\section*{Question: which average gives the drift resistance of an off-axis layer?}

I am modelling a 6H-SiC drift layer as a uniform conductor with conductivity $\sigma_c$ along the crystal's $c$ axis and $\sigma_a$ in every direction perpendicular to it. The $c$ axis is tilted by $t=4^\circ$ from the layer normal, and the layer is 10 $\mu$m thick. One of my scripts averages the conductivities,
\[
\rho=\frac{1}{\sigma_c\cos^2 t+\sigma_a\sin^2 t},
\]
and another averages the resistivities,
\[
\rho=\frac{\cos^2 t}{\sigma_c}+\frac{\sin^2 t}{\sigma_a}.
\]
They disagree. Which one belongs to a layer 1000 $\mu$m wide, and which to an etched pillar 1 $\mu$m wide with insulated side walls? Both have metal contacts on top and bottom.

\section*{Answer}

The first formula belongs to the wide layer, the second to the narrow pillar. In the layer the contacts suppress the transverse field; in the pillar the walls suppress the transverse current. The problems below derive both formulas, their ratio, and bounds for any finite width.

\textbf{Premises.} The current is steady and ohmic, the carrier density is uniform, and there is no magnetic field. Both conductivities are positive. The contacts are equipotentials at $z=\pm L/2$ with voltage $V$ between them, and $z$ is the layer normal. The $x$ axis is chosen so that the unit vector along the $c$ axis is $\mathbf c=(\sin t,0,\cos t)$. For a current $I$ through contact area $A$, the effective resistivity is $\rho_{\rm eff}=VA/(IL)$.

\subsection*{Problem 1: the tensors in the layer frame}

Find the conductivity tensor and its inverse in the $x,y,z$ axes.

\textbf{Solution.} Split the field into a part $\mathbf c(\mathbf c\cdot\mathbf E)$ along the axis and a remainder perpendicular to it. The first part is multiplied by $\sigma_c$ and the second by $\sigma_a$, so
\begin{equation}
\mathbf J=\sigma_a\mathbf E+(\sigma_c-\sigma_a)\,\mathbf c\,(\mathbf c\cdot\mathbf E).
\end{equation}
The components are
\begin{equation}
\begin{array}{l}
\sigma_{zz}=\sigma_c\cos^2t+\sigma_a\sin^2t,\\
\sigma_{xx}=\sigma_a\cos^2t+\sigma_c\sin^2t,\\
\sigma_{xz}=(\sigma_c-\sigma_a)\sin t\cos t,
\end{array}
\label{sig}
\end{equation}
with $\sigma_{yy}=\sigma_a$ and $\sigma_{xy}=\sigma_{yz}=0$. The inverse tensor has the same principal axes and reciprocal principal values. Hence
\begin{equation}
\rho_{zz}=\frac{\cos^2t}{\sigma_c}+\frac{\sin^2t}{\sigma_a}.
\label{rzz}
\end{equation}
The $xz$ block has principal values $\sigma_a$ and $\sigma_c$, so its determinant is
\begin{equation}
\sigma_{xx}\sigma_{zz}-\sigma_{xz}^2=\sigma_a\sigma_c .
\label{det}
\end{equation}
Inverting this block gives $\rho_{zz}=\sigma_{xx}/(\sigma_a\sigma_c)$, $\rho_{xx}=\sigma_{zz}/(\sigma_a\sigma_c)$ and $\rho_{xz}=-\sigma_{xz}/(\sigma_a\sigma_c)$.

\subsection*{Problem 2: the wide layer}

Find the resistivity $\rho_w$ of a laterally unbounded layer.

\textbf{Solution.} A potential linear in $z$ is constant on each contact. Its field $\mathbf E=(0,0,V/L)$ is uniform, so $\mathbf J$ is uniform too and $\nabla\cdot\mathbf J=0$ holds. The current density through the contacts is $J_z=\sigma_{zz}V/L$, which gives
\begin{equation}
\rho_w=\frac{V}{LJ_z}=\frac{1}{\sigma_{zz}}
=\frac{1}{\sigma_c\cos^2t+\sigma_a\sin^2t}.
\label{wide}
\end{equation}
There is also a sideways current density $J_x=\sigma_{xz}V/L$, which no wall blocks.

\subsection*{Problem 3: the narrow pillar}

Find the resistivity $\rho_p$ of a long pillar with insulated walls, in the region of uniform current far from its contacts.

\textbf{Solution.} No current crosses the walls, so a uniform current density must be $\mathbf J=(0,0,J)$. Then $E_z=\rho_{zz}J$, and
\begin{equation}
\rho_p=\frac{E_z}{J}=\rho_{zz}
=\frac{\cos^2t}{\sigma_c}+\frac{\sin^2t}{\sigma_a}.
\label{pillar}
\end{equation}
Here the transverse quantity that survives is a field, $E_x=\rho_{xz}J$.

\subsection*{Problem 4: the ratio}

Compare the two results.

\textbf{Solution.} From Problem 1, $\rho_p/\rho_w=\rho_{zz}\sigma_{zz}=\sigma_{xx}\sigma_{zz}/(\sigma_a\sigma_c)$. Equation (\ref{det}) replaces the product $\sigma_{xx}\sigma_{zz}$ by $\sigma_a\sigma_c+\sigma_{xz}^2$:
\begin{equation}
\frac{\rho_p}{\rho_w}=1+\frac{\sigma_{xz}^2}{\sigma_a\sigma_c}
=1+\sin^2t\cos^2t\,\frac{(\sigma_a-\sigma_c)^2}{\sigma_a\sigma_c}.
\label{ratio}
\end{equation}
The pillar is therefore never the less resistive of the two. Since $\sin^2t\cos^2t=\frac14\sin^2 2t$, the ratio peaks at $t=45^\circ$ with the value $(\sigma_a+\sigma_c)^2/(4\sigma_a\sigma_c)$. It equals 1 at $t=0$ and $t=90^\circ$.

\subsection*{Problem 5: a lower bound at finite width}

A bar has width $w$ along $x$, depth $b$ along $y$, insulated side walls and equipotential contacts. Bound $\rho_{\rm eff}$ from below, and show that the bound tends to $\rho_p$ as $w/L\to0$.

\textbf{Solution.} By Dirichlet's principle for a symmetric, positive definite $\sigma$, every trial potential with the right contact values has $\int\mathbf E\cdot\sigma\mathbf E\,d^3r\ge V^2/R$, where $R=V/I$. Write $E_0=V/L$ and try
\begin{equation}
\phi=-E_0z-x\,g(z),\qquad g(\pm L/2)=0 .
\end{equation}
Then $E_x=g$ and $E_z=E_0+xg'$. Averaging over $-w/2<x<w/2$ removes odd powers of $x$ and turns $x^2$ into $w^2/12$. Since $V^2/R=wb\,E_0^2L/\rho_{\rm eff}$,
\begin{equation}
\frac{E_0^2L}{\rho_{\rm eff}}\le\int_{-L/2}^{L/2}\!\left[\sigma_{zz}E_0^2+\frac{\sigma_{zz}w^2}{12}g'^2+2\sigma_{xz}E_0g+\sigma_{xx}g^2\right]dz .
\label{dir}
\end{equation}
The integral is stationary when $\lambda^2g''=g+\sigma_{xz}E_0/\sigma_{xx}$, with $\lambda=w\sqrt{\sigma_{zz}/(12\sigma_{xx})}$. The solution that vanishes at both contacts is
\begin{equation}
g=-\frac{\sigma_{xz}E_0}{\sigma_{xx}}\left[1-\frac{\cosh(z/\lambda)}{\cosh(L/2\lambda)}\right].
\end{equation}
Multiplying the differential equation by $\sigma_{xx}g$ and integrating by parts shows that the two quadratic terms in $g$ add up to $-\sigma_{xz}E_0\int g\,dz$. The right side of (\ref{dir}) is then $\sigma_{zz}E_0^2L+\sigma_{xz}E_0\int g\,dz$. By (\ref{det}), $\sigma_{xz}^2/\sigma_{xx}=1/\rho_w-1/\rho_p$. With $T(u)=\tanh(u)/u$ the bound becomes
\begin{equation}
\frac1{\rho_{\rm eff}}\le\frac1{\rho_p}+T(u_p)\left(\frac1{\rho_w}-\frac1{\rho_p}\right),
\qquad u_p=\frac Lw\sqrt{\frac{3\sigma_{xx}}{\sigma_{zz}}}.
\label{low}
\end{equation}
As $w/L\to0$, $u_p\to\infty$ and $T(u_p)\to0$, so the lower bound on $\rho_{\rm eff}$ tends to $\rho_p$.

\subsection*{Problem 6: an upper bound at finite width}

Bound the same $\rho_{\rm eff}$ from above, and show that both limiting formulas follow for the bar.

\textbf{Solution.} By Thomson's principle, every divergence-free trial current that carries the total current $I$ and does not cross the walls has $\int\mathbf J\cdot\rho\mathbf J\,d^3r\ge I^2R$. Take $J_0=I/(wb)$ and
\begin{equation}
J_x=f(x),\qquad J_z=J_0-z f'(x),\qquad f(\pm w/2)=0 .
\end{equation}
The divergence is $f'-f'=0$, and $J_z$ averages to $J_0$ over the width. The averaged dissipation has the form of (\ref{dir}) with $\sigma\to\rho$, $E_0\to J_0$ and $L$ and $w$ exchanged. The same steps, with $\rho_{xz}^2/\rho_{xx}=\rho_p-\rho_w$ and $\rho_{xx}/\rho_{zz}=\sigma_{zz}/\sigma_{xx}$, give
\begin{equation}
\rho_{\rm eff}\le\rho_w+T(u_w)(\rho_p-\rho_w),
\qquad u_w=\frac wL\sqrt{\frac{3\sigma_{zz}}{\sigma_{xx}}}.
\label{up}
\end{equation}
Since $0<T\le1$, the two bounds together place $\rho_{\rm eff}$ between $\rho_w$ and $\rho_p$ at every width. For $w/L\to\infty$, (\ref{up}) forces $\rho_{\rm eff}\to\rho_w$. For $w/L\to0$, (\ref{low}) forces $\rho_{\rm eff}\to\rho_p$.

\subsection*{Problem 7: your layer and your pillar}

Evaluate both structures for a model n-type layer. Its assumed electron density is $10^{16}$ cm$^{-3}$, and its assumed mobilities are 400 cm$^2$/(V\,s) perpendicular to $c$ and 80 cm$^2$/(V\,s) along $c$. The numbers that follow are properties of this model, not measured values of 6H-SiC.

\textbf{Solution.} Conductivity is elementary charge times density times mobility: $\sigma_a=0.641$ S/cm and $\sigma_c=0.128$ S/cm. Multiplying (\ref{wide}) and (\ref{pillar}) by $L$ gives the resistance times contact area. The second row repeats the calculation at a tilt of $45^\circ$.

\begin{center}
\begin{tabular}{cccc}
tilt & $\rho_wL$ (m$\Omega\,$cm$^2$) & $\rho_pL$ (m$\Omega\,$cm$^2$) & $\rho_p/\rho_w$\\ \hline
$4^\circ$ & 7.65 & 7.77 & 1.015\\
$45^\circ$ & 2.60 & 4.68 & 1.800
\end{tabular}
\end{center}

At $4^\circ$, using the pillar formula for the wide layer overstates its resistance by 1.55\%. Relative to an untilted layer, the tilt lowers the resistivity by 1.91\% in the wide limit and by 0.389\% in the pillar limit.

The finite widths enter through (\ref{low}) and (\ref{up}), which bracket $\rho_{\rm eff}L$ at $4^\circ$:
\begin{itemize}
\item layer, 1000 $\mu$m wide: between 7.6530 and 7.6544 m$\Omega\,$cm$^2$;
\item pillar, 1 $\mu$m wide: between 7.7684 and 7.7713 m$\Omega\,$cm$^2$.
\end{itemize}
The intervals do not overlap, so the model distinguishes the two structures even after their end and edge regions are included.

At what width does one average give way to the other? The plot shows both bounds on $\rho_{\rm eff}L$ against the bar width $w$, with the tilt held at $4^\circ$, the thickness at 10 $\mu$m and the model's density and mobilities unchanged. The bounds descend together from the pillar formula to the layer formula, and most of the change falls at widths within a factor of ten of the thickness.

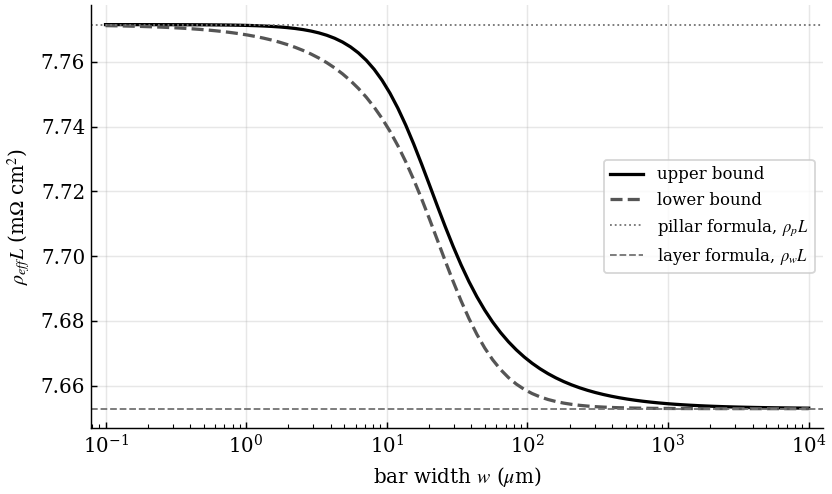

For other widths, $\tanh u\le1$ gives $T(u)\le1/u$ and hence a simple criterion. Suppose you tolerate a fraction $\delta=0.1$ of the gap between the two formulas, measured in resistivity for the layer and in conductivity for the pillar. It is then sufficient that
\begin{equation}
\frac wL\ge\frac1\delta\sqrt{\frac{\sigma_{xx}}{3\sigma_{zz}}}=12.8
\quad\mbox{(layer)},\qquad
\frac Lw\ge\frac1\delta\sqrt{\frac{\sigma_{zz}}{3\sigma_{xx}}}=2.61
\quad\mbox{(pillar)}.
\end{equation}
Your layer and your pillar both meet their criterion. Use the conductivity average for the layer and the resistivity average for the pillar.